# Finite-entanglement scaling in the corner transfer matrix renormalisation group

## Notation and claim

**At "$Z=\operatorname{Tr}C^4$".** Take an isotropic, reflection-symmetric model on the square lattice and cut it into four quadrants. The corner transfer matrix $C$ is the partition function of one quadrant, with the configurations on its two cut edges as row and column index. Weights on the cuts are shared equally between adjoining quadrants, so $C$ is real and symmetric. Joining the four quadrants gives $Z=\operatorname{Tr}C^4$. Leaving one half-line open gives $\rho=C^4/Z$, a non-negative matrix of unit trace, with eigenvalues $w_1\ge w_2\ge\dots$ and entropy $S=-\sum_i w_i\ln w_i$.

**At "keep $\chi$ states".** One renormalisation step adds a row and a column to the quadrant, diagonalises the enlarged corner and projects onto the $\chi$ eigenvectors with the largest $w_i$. The projection retains the fraction $1-P$ of $Z$, where

$$P=\sum_{i>\chi}w_i$$

is the discarded weight.

**At the signs $\simeq$ and $\sim$.** Lengths are in lattice spacings, and $f$ is the free energy per site in units of $k_BT$. For a correlation length $\xi$ write $L=\ln\xi$, and write $\Lambda=\ln\chi$. As these grow, $X\simeq Y$ means $X/Y\to1$, and $X\sim Y$ means $\ln X/\ln Y\to1$. The second relation ignores constant factors and powers of $L$.

**The claim.** At a critical point of central charge $c$, the truncated iteration has a correlation length $\xi$, an entropy $S$ and a free-energy error $\delta f$ that obey

$$S\simeq\frac c6\ln\xi,\qquad \xi\sim\chi^{\kappa},\qquad \delta f\sim\chi^{-2\kappa},\qquad \kappa=\frac{6}{c\left(1+\sqrt{12/c}\right)}.\tag{1}$$

**The shared premise.** Both derivations assume that the iteration at the critical coupling reaches a fixed point with a finite $\xi$, which grows without bound with $\chi$. They take its spectrum to be the first $\chi$ levels of an untruncated, slightly off-critical model with the same $\xi$, and $P$ to be the tail of that spectrum. Each route must then find $P$ as a function of $\chi$ and $\xi$, and supply a closure condition that selects one $\xi$ for each $\chi$.

## First route: conformal moments and a variational balance

**At "$\operatorname{Tr}C^{4n}$ is a cone".** Joining $4n$ quadrants makes a cone of total angle $2\pi n$. Assume that between the distances $1$ and $\xi$ from the tip the model is described by a unitary conformal field theory with a discrete spectrum. With $z$ the complex coordinate about the tip, the map $z\mapsto\ln z$ turns this region into a cylinder of length $L$ and circumference $2\pi n$.

On a circle of circumference $\ell$ the conformal ground state has energy $-\pi c/(6\ell)$, which here is $-c/(12n)$. For $L\to\infty$ at fixed $n$ this state dominates propagation along the cylinder and contributes $cL/(12n)$ to the logarithm of the partition function.

The bulk free energy, the region beyond $\xi$ and the anomaly term of the map are integrals of local densities that are the same in every quadrant. Together they give $n\Phi$, with $\Phi$ independent of $n$. The two ends of the cylinder add terms that stay bounded as $L$ grows. Hence

$$\ln\operatorname{Tr}C^{4n}=n\Phi+\frac{cL}{12n}+O(1),$$

and we assume that this form holds for all real $n>0$.

**At "$c/6$".** Normalising $\rho$ subtracts $n\ln\operatorname{Tr}C^4$, which removes $\Phi$:

$$\ln\operatorname{Tr}\rho^n=b\left(\frac1n-n\right)+O(1),\qquad b=\frac{cL}{12}.\tag{2}$$

The entropy is minus the derivative with respect to $n$ at $n=1$, so $S\simeq2b=(c/6)\ln\xi$. This is the first part of (1).

**At "the moments fix the spectrum".** Drop the bounded term in (2) for now. Write each eigenvalue as $w=e^{-b-t}$, and let $N(t)$ count the levels up to $t$. Equation (2) becomes

$$\int e^{-nt}\,dN(t)=e^{b/n}=\sum_{m=0}^\infty\frac{b^m}{m!\,n^m}.$$

The term $m=0$ is a unit step at $t=0$, which is the largest eigenvalue $w_1=e^{-b}$. For $m\ge1$ the function $t^m/m!$ has the transform $n^{-m}$. Inverting term by term gives

$$N(t)=\sum_{m=0}^\infty\frac{(bt)^m}{(m!)^2}=I_0\!\left(2\sqrt{bt}\right),$$

where $I_\mu$ denotes a modified Bessel function. The model enters this spectrum through the single number $b$.

**At "cut the spectrum".** Put the cut at $t=bu^2$, so that $\chi=I_0(2bu)$. For large argument $I_\mu(y)\simeq e^y/\sqrt{2\pi y}$, and therefore

$$\Lambda\simeq2bu.\tag{3}$$

With $t=bv^2$ and $I_0'=I_1$, the weight beyond the cut is

$$P=\int_u^\infty 2b\,I_1(2bv)\,e^{-b(1+v^2)}\,dv\simeq\int_u^\infty\sqrt{\frac{b}{\pi v}}\;e^{-b(v-1)^2}\,dv.$$

The integrand peaks at $v=1$, so a cut that keeps the peak has $u>1$. For fixed $u>1$ and large $b$ the lower limit dominates. There the exponent falls with slope $2b(u-1)$, which gives

$$P\simeq\frac{e^{-b(u-1)^2}}{2(u-1)\sqrt{\pi bu}}\sim e^{-b(u-1)^2}.\tag{4}$$

**At the dropped bounded term.** Regard $-\ln w_i$ as a random variable with probabilities $w_i$. Its moment generating function at argument $1-n$ is $\operatorname{Tr}\rho^n$. By (2), $b^{-1}\ln\operatorname{Tr}\rho^n$ tends to $1/n-n$, which is differentiable for $n>0$ and has a diverging slope as $n\to0$. The Gärtner–Ellis theorem therefore applies, and the decay rate of the weight at $-\ln w=b(1+u^2)$, in units of $b$, is

$$\max_{n>0}\left[(1-n)(1+u^2)-\frac1n+n\right]=(u-1)^2,$$

attained at $n=1/u$. Dividing this weight by $w$ gives the number of levels, $\sim e^{2bu}$. The exponents in (3) and (4) thus survive when the bounded term is restored.

**At "two errors compete".** For a symmetric row transfer matrix, the Rayleigh quotient of a trial state bounds the largest eigenvalue from below, and hence bounds $f$ from above. Assume that the excess for a truncated state of correlation length $\xi$ is

$$\delta f=\frac{A}{\xi^2}+\frac{BP}{\xi},\tag{5}$$

with positive $A$ and $B$ that are constant up to powers of $L$. The first term charges the departure from criticality with a free energy of order one per correlation area. The second term assigns to each truncated bond an admixture of excited states of weight $P$, and charges that admixture the gap $1/\xi$ of the row transfer matrix.

**At "minimise".** Since $P\le1$, expression (5) tends to zero as $\xi\to\infty$ at fixed $\chi$, so it has no global minimum at finite $\xi$. The closure must therefore name a branch. We take the fixed point to be the first local minimum met as $\xi$ increases from the side of small $P$.

Set $\xi=\chi^x$. Then $b=cx\Lambda/12$, and (3) gives $u=6/(cx)$, so that $u>1$ means $x<6/c$. By (4), the two terms of (5) scale as $\chi^{-2x}$ and $\chi^{-g(x)}$, with

$$g(x)=x+\frac{cx}{12}(u-1)^2=x+\frac{3}{cx}-1+\frac{cx}{12}.$$

The larger term dominates, so $\delta f\sim\chi^{-\min(2x,\,g)}$. With $s=\sqrt{12/c}$,

$$g(x)-2x=x\left[\frac{(u-1)^2}{s^2}-1\right].$$

This difference is positive at small $x$ and changes sign at $u=1+s$, that is, at

$$x=\frac{6}{c(1+s)}=\kappa.$$

**At "the crossing is a minimum".** Below $\kappa$ the exponent of the error is $2x$, which rises with $x$. Just above $\kappa$ it is $g(x)$, whose slope at the crossing is

$$g'(\kappa)=1+\frac{1-(1+s)^2}{s^2}=-\frac2s<0.$$

The exponent therefore has its first local maximum at $x=\kappa$, and the error has its first local minimum there. At this point $\xi\sim\chi^\kappa$, $P\sim1/\xi$ and $\delta f\sim\chi^{-2\kappa}$, which completes (1).

How does the error change as $\xi=\chi^x$ passes through the crossing? The plot shows the decay exponents of the two terms of (5) against $x$ for $c=1/2$, with the lower curve belonging to the larger term, which sets $\delta f$. That curve rises as $2x$ to a local maximum of 4.07 at $x=\kappa=$ 2.03, where the two terms exchange roles, and then falls gently along $g(x)$ as the discarded weight takes over.

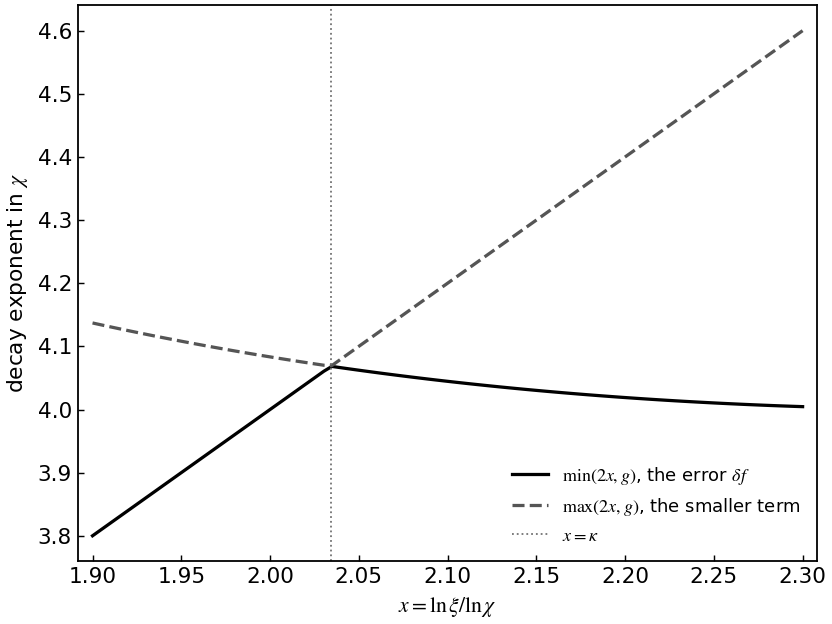

## Second route: lattice fermions and a survival length

**At "the Ising corner spectrum".** Take the square Ising model with coupling $J$ in units of $k_BT$. The critical value satisfies $\sinh2J_c=1$. Work at $J=J_c+\tau$ with $\tau>0$, fix the boundary spins up, and let the four quadrants share the central spin. Baxter's solution gives the eigenvalues of $\rho$ as

$$w=\frac{e^{-E}}{Z_F},\qquad E=\sum_{j\ge1}(2j-1)\,\varepsilon\,n_j,\qquad \varepsilon=\pi\frac{K(k')}{K(k)}.\tag{6}$$

Here $n_j\in\{0,1\}$ are fermion occupation numbers and $Z_F$ normalises the sum. $K$ is the complete elliptic integral of the first kind, with moduli $k=1/\sinh^2 2J$ and $k'=\sqrt{1-k^2}$.

The central spin is $(-1)^{\sum_j n_j}$ in this basis. Its mean is then $\prod_j\tanh[(2j-1)\varepsilon/2]=(1-k^2)^{1/8}$, which is the Onsager–Yang magnetisation and confirms the normalisation of $\varepsilon$.

**At "the levels close up logarithmically".** In the ordered phase the Ising solution gives the correlation length along a row as $1/\xi=4J+2\ln\tanh J$. Expansion about $J_c$ yields

$$\frac1\xi\simeq8\tau,\qquad k'^2\simeq8\sqrt2\,\tau\simeq\frac{\sqrt2}{\xi}.$$

As $k'\to0$, $K(k')\to\pi/2$ and $K(k)\simeq\ln(4/k')$. Therefore

$$\varepsilon\simeq\frac{\pi^2}{\ln\left(8\sqrt2\,\xi\right)}\simeq\frac{\pi^2}{L}.\tag{7}$$

To follow the dependence on the number of degrees of freedom, take $r$ decoupled copies of the model and truncate them jointly. The correlation length is unchanged, and each fermion level occurs $r$ times. The density of levels on the axis $y=(2j-1)\varepsilon$ is then $r/(2\varepsilon)$.

**At "count the states".** Divide the $y$ axis into narrow bins. As $\varepsilon\to0$ each bin holds a large number $M$ of levels. By Stirling's formula, a fraction $\nu$ of them can be filled in $\sim e^{Mh(\nu)}$ ways, where

$$h(\nu)=-\nu\ln\nu-(1-\nu)\ln(1-\nu).$$

A filling profile $\nu(y)$ thus has an energy $E$ and a logarithmic multiplicity $\sigma$ given by

$$E=\frac{r}{2\varepsilon}\int_0^\infty y\,\nu\,dy,\qquad \sigma=\frac{r}{2\varepsilon}\int_0^\infty h(\nu)\,dy.$$

Maximise $\sigma$ at fixed $E$ with a Lagrange multiplier $1/\theta$. The condition $\ln[(1-\nu)/\nu]=y/\theta$ gives $\nu=1/(e^{y/\theta}+1)$, and this is the maximum because $h$ is concave. The two integrals are $\pi^2\theta^2/12$ and $\pi^2\theta/6$. Hence

$$E\simeq a\theta^2,\qquad \sigma\simeq2a\theta,\qquad a=\frac{r\pi^2}{24\,\varepsilon}\simeq\frac{rL}{24}.\tag{8}$$

**At "the entropy".** The energies in (6) form shells spaced by $\varepsilon$. The number of shells up to an energy of order $L$ is of order $L^2$, so a sum over shells has the exponent of its largest term.

The shell labelled by $\theta$ contributes $e^{\sigma-E}\sim e^{a(2\theta-\theta^2)}$ to $Z_F$. This is largest at $\theta=1$, so $\ln Z_F\simeq a$ and the mean energy is $\langle E\rangle\simeq a$. It follows that

$$S=\ln Z_F+\langle E\rangle\simeq2a\simeq\frac{r}{12}\ln\xi.$$

This is the first part of (1) with $c=r/2$. A single Ising model has $c=1/2$.

For one copy at $\tau=$ 0.0001, the correlation length is $\xi=$ 1250 and the level parameter is $\varepsilon=$ 1.03. Summing the entropies of the fermion levels in (6) gives $S=$ 0.7958. Equations (7) and (8) give $2a\simeq\frac1{12}\ln(8\sqrt2\,\xi)=$ 0.7964.

**At "the weight beyond the last shell".** Keep all shells up to some $\theta>1$. The multiplicity grows with $\theta$, so the last retained shell sets the exponent of $\chi$. The weight per shell falls for $\theta>1$, so the first discarded shell sets the exponent of $P$:

$$\Lambda\simeq2a\theta,\qquad P\sim e^{\sigma-E-\ln Z_F}\sim e^{-a(\theta-1)^2}.\tag{9}$$

**At "truncation makes a length".** Each renormalisation step lengthens the edges of the corner by one lattice spacing and retains the fraction $1-P$ of the weight. Assume that the losses in successive steps are independent. The fraction that survives $\ell$ steps is then

$$(1-P)^\ell\simeq e^{-\ell P}$$

for small $P$ at fixed $\ell P$. Truncation thus introduces a survival length $1/P$.

The untruncated critical model has no finite correlation length of its own. As the closure of this route, assume that the survival length is the correlation length of the fixed point:

$$\xi\sim1/P.\tag{10}$$

**At "solve for $\xi$".** Eliminating $\theta$ from (9) gives, for $2a<\Lambda$,

$$\ln(\xi P)=L-\frac{(\Lambda-2a)^2}{4a}+o(L).$$

At fixed $\chi$ the leading terms increase with $L$, from negative values at small $L$ to the value $L$ at $2a=\Lambda$. For larger $a$ the dominant shell is itself discarded, so $\xi P\sim\xi$. Condition (10) therefore has a single solution at leading order.

That solution satisfies $a(\theta-1)^2\simeq L$. With $a\simeq rL/24$ it gives

$$\theta=1+\sqrt{\frac{24}{r}},\qquad \Lambda\simeq\frac{rL}{12}\left(1+\sqrt{\frac{24}{r}}\right).$$

Consequently $\xi\sim\chi^\kappa$ with

$$\kappa=\frac{12}{r\left(1+\sqrt{24/r}\right)},$$

which is the exponent in (1) for $c=r/2$.

**At "the free-energy error".** Use the ensemble at coupling $J$ as a trial ensemble for the critical model. The Gibbs–Bogoliubov inequality reads $f(J_c)\le f(J)-\tau f'(J)$. Assume that the error of the fixed point scales as the excess in this bound. The excess vanishes at $\tau=0$ and has the derivative $-\tau f''(J)$, so

$$\delta f\sim-\int_0^\tau\tau'\,f''(J_c+\tau')\,d\tau'.$$

Onsager's solution gives $-f''\simeq(8/\pi)\ln(1/\tau)$ per copy. The right-hand side is therefore, at leading order,

$$\frac{4r}{\pi}\,\tau^2\ln\frac1\tau\simeq\frac{r\ln\xi}{16\pi\,\xi^2}.$$

The logarithm leaves the exponent unchanged. Hence $\delta f\sim\xi^{-2}\sim\chi^{-2\kappa}$, which completes (1) by the second route.

## The critical square Ising model

**At "the entropy of the truncated state".** The levels that dominate the discarded tail have $-\ln w$ of order $L$ and total weight $P\sim1/\xi$. Their contribution to $S$ tends to zero, so the retained spectrum still has $S\simeq(c/6)L$. Inserting $L\simeq\kappa\Lambda$ gives

$$S\simeq\frac{\ln\chi}{1+\sqrt{12/c}}.$$

**At "$c=1/2$".** Here $\sqrt{12/c}=\sqrt{24}$, and the exponents take the following values.

| Quantity | Expression | Value |
|---|---|---|
| Growth exponent of $\xi$ | $\kappa=12/(1+\sqrt{24})$ | 2.03 |
| Decay exponent of $\delta f$ | $2\kappa$ | 4.07 |
| Slope of $S$ against $\ln\chi$ | $\kappa/12$ | 0.170 |
| Position of the cut | $u=\theta=1+\sqrt{24}$ | 5.90 |

For pure power laws with these exponents, doubling $\chi$ multiplies $\xi$ by 4.10 and divides $\delta f$ by 16.8.

## What each route assumes

**Both routes** use a symmetric corner matrix and the shared premise that the truncated critical fixed point has the leading levels of an off-critical spectrum. Both take $\chi\to\infty$ and determine exponents, leaving constant factors and powers of $\ln\chi$ open.

**The first route** uses no lattice solution and applies to any $c>0$ for which its premises hold:

- The region between the lattice scale and $\xi$ is described by a unitary conformal theory with a discrete spectrum.
- The cone formula (2) holds for real $n>0$. The cut probes it at $n=1/u$, which is 0.170 for the Ising model.
- The error has the form (5), in which discarded weight is charged the gap $1/\xi$.
- The fixed point is the first local minimum of that error.

**The second route** uses no conformal invariance and no minimisation over $\xi$. It covers $c=r/2$ with $r$ a positive integer, and rests on these premises:

- The corner spectrum, correlation length and free energy are those of the solved Ising model, with the off-critical model taken on the ordered side.
- Losses in successive steps are independent, and the survival length $1/P$ is the correlation length.
- The free-energy error scales as the Gibbs–Bogoliubov excess of the detuned ensemble.

**Where the routes meet.** Equations (3) and (4) coincide with (9) under $b=a$ and $u=\theta$. The relation between $\chi$, $\xi$ and $P$ is thus obtained twice, once from conformal moments and once from counting fermion states. The relation $P\sim1/\xi$ comes in each route from a closure premise, (5) in the first and (10) in the second.

**What the closure decides.** The inequality $S\le\ln\chi$ for $\chi$ states, together with $S\simeq(c/6)\ln\xi$, gives $\kappa\le6/c$ without any closure. To see what fixes the value below this bound, take $p\ge1$ and replace the second term of (5) by $BP\xi^{p-2}$, or let the losses in the second route accumulate over $\xi^p$ independent projections. Either change gives $P\sim\xi^{-p}$, hence $u=1+s\sqrt p$ and

$$\kappa_p=\frac{6}{c\left(1+\sqrt{12p/c}\right)}.$$

In the first route the slope of the second exponent at the crossing becomes $2-2p-2\sqrt p/s$, which is negative, so the crossing remains a local minimum of the error. For the Ising model $p=2$ would give the smaller exponent 1.51. The value $\kappa=$ 2.03 follows from the corner spectrum together with the premise $p=1$.